Water-impurity threshold for the conversion of GaN to Ga₂O₃ during an ammonia pulse

PROBLEM

A nitride film is held at T = 620 K in an atomic layer deposition reactor while ammonia is pulsed over it. Water vapour is present as an impurity. The film can convert to oxide by

GaN(s) + (3/2) H₂O(g) → (1/2) Ga₂O₃(s) + NH₃(g).

GaN and Ga₂O₃ here denote model solids with these stoichiometries. Their reaction enthalpy and entropy are assumed parameters, so the numerical results belong to the model and not to the real materials.

Data for the reaction, per mole of GaN converted:

Standard reaction enthalpy, assumed: ΔH° = −100 kJ/mol.
Standard reaction entropy, assumed: ΔS° = −85 J/(mol K).
Both are taken as constant between 520 K and 700 K.
Uncertainty of the standard reaction Gibbs energy, assumed: ±10 kJ/mol.
Standard pressure: p° = 100 kPa.

Data for the reactor:

Steady partial pressure of ammonia in a long pulse: pₛ = 50 Pa.
Partial pressure of water, held constant by a steady source: p(H₂O) = 0.2 Pa.
Residence time of the gas: τ = 0.5 s.
Length of the ammonia pulse: tₚ = 2 s.
Length of the purge that follows: t_g = 3 s.

The reactor is well mixed, its gas has the temperature of the film, and it contains no ammonia before the pulse. An argon carrier gas takes no part in the reaction.

(a) Derive the water threshold for a general nitride MNy that converts to an oxide MOz, and specialise it to GaN.
(b) Find the threshold at the steady ammonia pressure. Does the film resist bulk oxidation at the stated water pressure?
(c) Does the answer survive the stated uncertainty of the reaction Gibbs energy?
(d) A fraction δ = 20 % of the ammonia is cracked to N₂ and H₂ before it reaches the film. Find the new threshold.
(e) For how long does the film resist oxidation during the pulse and the purge, without cracking? Which constant water pressure may not be reached if the film is to resist from the end of the pulse to the end of the purge?
(f) At which temperature does the stated water pressure equal the threshold for the steady ammonia pressure?

PREMISES AND CONVENTIONS

The gases are ideal. Each solid is a pure bulk phase with activity 1, so surface energies, interface energies and mixed oxynitrides are left out of the model. Nitrogen leaves the nitride as NH₃, and the exchange of nitrogen between the solids and N₂ is taken as blocked. "Resists bulk oxidation" means that the stated conversion would raise the Gibbs energy. This criterion gives the direction of the reaction and contains no rate.

The reduced pressure of a gas i is a(i) = p(i)/p°, a pure number. The symbol ln is the natural logarithm, and R is the molar gas constant.

SOLUTION

(a) The threshold

For one mole of nitride the balanced reaction is

MNy + z H₂O → MOz + y NH₃ + w H₂, with w = z − (3/2)y.

The nitrogen balance fixes the coefficient y of ammonia, and the oxygen balance fixes the coefficient z of water. The hydrogen balance 2z = 3y + 2w then fixes w. The condition z ≥ (3/2)y makes w ≥ 0, so that hydrogen is either a product or absent.

Take a closed sample that contains the film and the gas next to it, at fixed temperature and total pressure. Let the reaction advance by dξ moles. The amounts of nitride and water change by −dξ and −z dξ. The amounts of oxide, ammonia and hydrogen change by +dξ, +y dξ and +w dξ. At fixed temperature and total pressure the Gibbs energy changes by the sum of μ(i) dn(i), where μ(i) is the chemical potential of species i. This gives dG = ΔG dξ with

ΔG = μ(MOz) + y μ(NH₃) + w μ(H₂) − μ(MNy) − z μ(H₂O).

An ideal gas has μ(i) = μ°(i) + RT ln a(i), and a pure solid with activity 1 has μ = μ°. The standard terms add up to the standard reaction Gibbs energy ΔG°. The logarithms combine to

ΔG = ΔG° + RT ln[ a(NH₃)^y a(H₂)^w / a(H₂O)^z ].

A spontaneous change at fixed temperature and total pressure cannot raise G. The conversion is therefore excluded if ΔG > 0. It is allowed if ΔG < 0, and the two solids coexist with the gas if ΔG = 0. Division of ΔG > 0 by RT, followed by exponentiation, gives the condition for resistance:

a(H₂O)^z < exp(ΔG°/RT) a(NH₃)^y a(H₂)^w.

Because z is positive, the z-th root preserves the inequality. The threshold pressure of water is

p* = p° [ exp(ΔG°/RT) a(NH₃)^y a(H₂)^w ]^(1/z).

For GaN the oxide per gallium atom is GaO₃⸝₂, which is half a formula unit of Ga₂O₃. Hence y = 1, z = 3/2 and w = 0. Hydrogen is absent from the balanced reaction, and its factor is 1. The threshold becomes

p* = p° exp[2ΔG°/(3RT)] [p(NH₃)/p°]^(2/3).

The result does not depend on how the reaction is scaled. If it is written for two moles of GaN, as 2 GaN + 3 H₂O → Ga₂O₃ + 2 NH₃, then ΔG° doubles. The condition reads a(H₂O)³ < exp(2ΔG°/RT) a(NH₃)², with ΔG° still counted per mole of GaN, and its cube root is the same threshold.

(b) Threshold and verdict at the steady ammonia pressure

The standard reaction Gibbs energy at the film temperature is

ΔG° = ΔH° − TΔS°
= −100 kJ/mol − (620 K) × (−0.0850 kJ/(mol K))
= −47.3 kJ/mol.

With RT = 5.15 kJ/mol the exponent is ΔG°/RT = −9.18, and exp(ΔG°/RT) = 1.04 × 10⁻⁴. The negative ΔG° means that the conversion is allowed when ammonia and water are both at the standard pressure. The reactor pressures differ from this state, and the logarithmic term decides the sign of ΔG.

The reduced pressure of ammonia is

a(NH₃) = (50 Pa)/(100 kPa) = 5.00 × 10⁻⁴.

The threshold is therefore

p* = (100 kPa) × (1.04 × 10⁻⁴ × 5.00 × 10⁻⁴)^(2/3) = 1.39 Pa.

The stated water pressure of 0.2 Pa lies below this value, so the film resists bulk oxidation at the steady ammonia pressure.

As a ratio to ammonia, the threshold is p*/p(NH₃) = 2.78 %. This ratio is no fixed purity specification. Division of the threshold formula by p(NH₃) shows that the ratio varies as p(NH₃)^(−1/3). A lower ammonia pressure thus raises the permitted ratio of water to ammonia, while it lowers the permitted pressure of water.

(c) Margin against an error in the reaction Gibbs energy

The definition of p* allows ΔG to be written as a distance from the threshold. At fixed ammonia pressure, ΔG vanishes when p(H₂O) = p*. Subtracting this zero from the general expression leaves

ΔG = (3/2) RT ln[p*/p(H₂O)].

For the stated pressures,

ΔG = (3/2) × (5.15 kJ/mol) × ln[(1.39 Pa)/(0.2 Pa)]
= 15.0 kJ/mol.

An error ε in ΔG° adds directly to ΔG. The verdict changes if ΔG° is more negative than assumed by more than 15.0 kJ/mol. The stated uncertainty of 10 kJ/mol is smaller, so the answer survives.

The same error multiplies the threshold by exp[2ε/(3RT)]. For ε = ±10 kJ/mol the threshold rises or falls by a factor of 3.64. Its limits are 0.381 Pa and 5.06 Pa, and the stated water pressure lies below both.

(d) Cracked ammonia

Cracking follows 2 NH₃ → N₂ + 3 H₂. At a fixed volumetric pumping speed each steady partial pressure is proportional to the molar flow of that gas. The ammonia pressure falls to

(1 − δ)pₛ = 40 Pa,

and the hydrogen pressure becomes

(3/2)δpₛ = 15 Pa.

This hydrogen does not enter the threshold, because w = 0. Nitrogen does not enter either, by the premise of blocked exchange. The loss of ammonia does enter, with the power 2/3:

p* = (1.39 Pa) × (1 − δ)^(2/3) = 1.20 Pa.

The stated water pressure remains below the threshold. For an oxide with w > 0, the hydrogen released by cracking would contribute the further factor a(H₂)^(w/z).

(e) The protected interval

When the water pressure is fixed, the threshold condition is more useful as a minimum ammonia pressure. Solving ΔG = 0 for ammonia gives

p_min = p° exp(−ΔG°/RT) [p(H₂O)/p°]^(3/2)
= (100 kPa) × (2.00 × 10⁻⁶)^(3/2) / 1.04 × 10⁻⁴
= 2.73 Pa.

The film resists oxidation while p(NH₃) > p_min.

Let V be the reactor volume and S the volumetric pumping speed, so that τ = V/S. During the pulse the inlet supplies the throughput S pₛ, and the pump removes S p(NH₃). The gas balance is V dp(NH₃)/dt = S[pₛ − p(NH₃)]. This balance takes the ammonia exchanged with the film as zero. With no ammonia at t = 0, its solution is

p(NH₃) = pₛ[1 − exp(−t/τ)].

Setting this pressure equal to p_min gives the start of the protected interval:

t₁ = −τ ln(1 − p_min/pₛ)
= −(0.5 s) × ln[1 − (2.73 Pa)/(50 Pa)]
= 0.0281 s.

At the end of the pulse the ammonia pressure is

pₑ = pₛ[1 − exp(−tₚ/τ)] = 49.1 Pa.

During the purge the inlet term is zero, and the pressure falls as pₑ exp(−t′/τ), where t′ is the time since the end of the pulse. It reaches p_min at

t₂′ = τ ln(pₑ/p_min)
= (0.5 s) × ln[(49.1 Pa)/(2.73 Pa)]
= 1.44 s.

The protected interval has the length

tₚ − t₁ + t₂′ = 2 s − 0.0281 s + 1.44 s = 3.42 s.

Protection ends before the purge of 3 s is over. From then until the end of the purge, conversion to the oxide is thermodynamically allowed, although neither the water pressure nor the temperature has changed. The cause is the removal of the reaction product NH₃.

The second question concerns the lowest threshold during the purge. The threshold increases with p(NH₃), and p(NH₃) falls throughout the purge, so its lowest value occurs at t′ = t_g. The ammonia pressure at that time is

pₑ exp(−t_g/τ) = 0.122 Pa,

and the corresponding threshold is

p* = (1.39 Pa) × [(0.122 Pa)/(50 Pa)]^(2/3) = 0.0251 Pa.

A constant water pressure below 0.0251 Pa keeps the film resistant from the end of the pulse to the end of the purge. The steady-pulse threshold from part (b) is larger by a factor of 55.3. In this cycle the end of the purge therefore sets the stricter requirement on water.

The threshold falls along a straight line during the purge on the logarithmic pressure scale, and it crosses the stated water pressure of 0.2 Pa at 1.44 s after the end of the pulse. The plot shows p* over the pulse and the purge at 620 K, without cracking, for pₛ = 50 Pa and τ = 0.5 s. The film resists oxidation where the curve lies above the horizontal line.

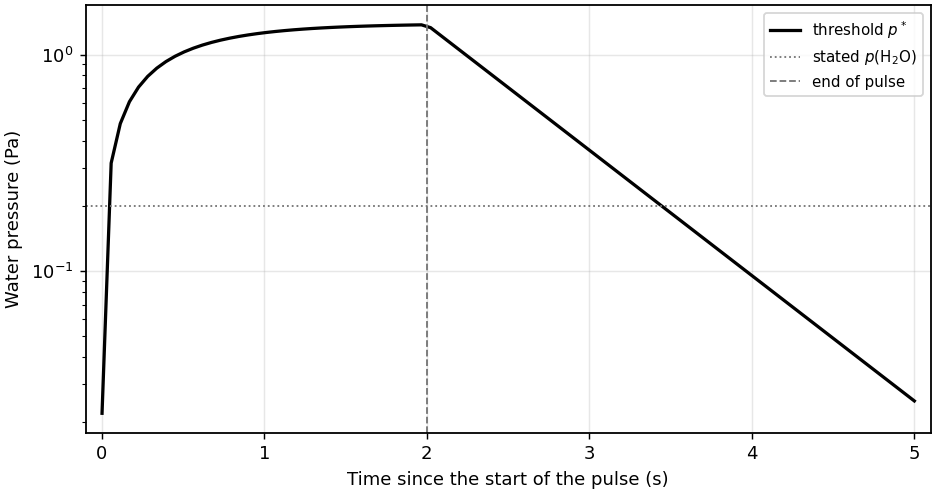

(f) The crossing temperature

At fixed partial pressures, define the reaction quotient

Q = a(NH₃)/a(H₂O)^(3/2) = 1.77 × 10⁵.

With constant ΔH° and ΔS°, the reaction Gibbs energy is

ΔG = ΔH° − T(ΔS° − R ln Q).

It vanishes at

T* = ΔH°/(ΔS° − R ln Q).

The two terms in the denominator are ΔS° = −85 J/(mol K) and R ln Q = 100 J/(mol K). Hence

T* = (−100 kJ/mol)/(−0.185 kJ/(mol K)) = 539 K.

This temperature lies within the interval in which ΔH° and ΔS° were taken as constant. The slope of ΔG with temperature is −(ΔS° − R ln Q), which is positive here. Within that interval the film resists oxidation above T* and is open to it below T*.

The temperature dependence of the threshold follows from the same constants. Differentiation of ln p* at fixed ammonia pressure, with ΔG°/RT = ΔH°/RT − ΔS°/R, gives

d ln p*/dT = −2ΔH°/(3RT²).

The conversion is exothermic, so the right-hand side is positive and a hotter film tolerates more water. The threshold formula gives these water pressures:

At 560 K: 0.0749 Pa for 5 Pa of ammonia; 0.347 Pa for 50 Pa; 1.61 Pa for 500 Pa.
At 620 K: 0.299 Pa for 5 Pa of ammonia; 1.39 Pa for 50 Pa; 6.45 Pa for 500 Pa.
At 680 K: 0.937 Pa for 5 Pa of ammonia; 4.35 Pa for 50 Pa; 20.2 Pa for 500 Pa.

Along each line a tenfold increase of the ammonia pressure raises the threshold by the factor 10^(2/3) = 4.64.

RESULTS

(a) The nitride resists bulk oxidation if a(H₂O)^z < exp(ΔG°/RT) a(NH₃)^y a(H₂)^(z − 3y/2). For GaN this becomes a(H₂O)^(3/2) < exp(ΔG°/RT) a(NH₃).
(b) The threshold is 1.39 Pa of water at 50 Pa of ammonia, and the film resists oxidation.
(c) The verdict survives, with a margin of 15.0 kJ/mol in ΔG°.
(d) Cracking lowers the threshold to 1.20 Pa.
(e) The protected interval lasts 3.42 s. Resistance from the end of the pulse to the end of the purge requires a constant water pressure below 0.0251 Pa.
(f) The stated water pressure equals the threshold at 539 K.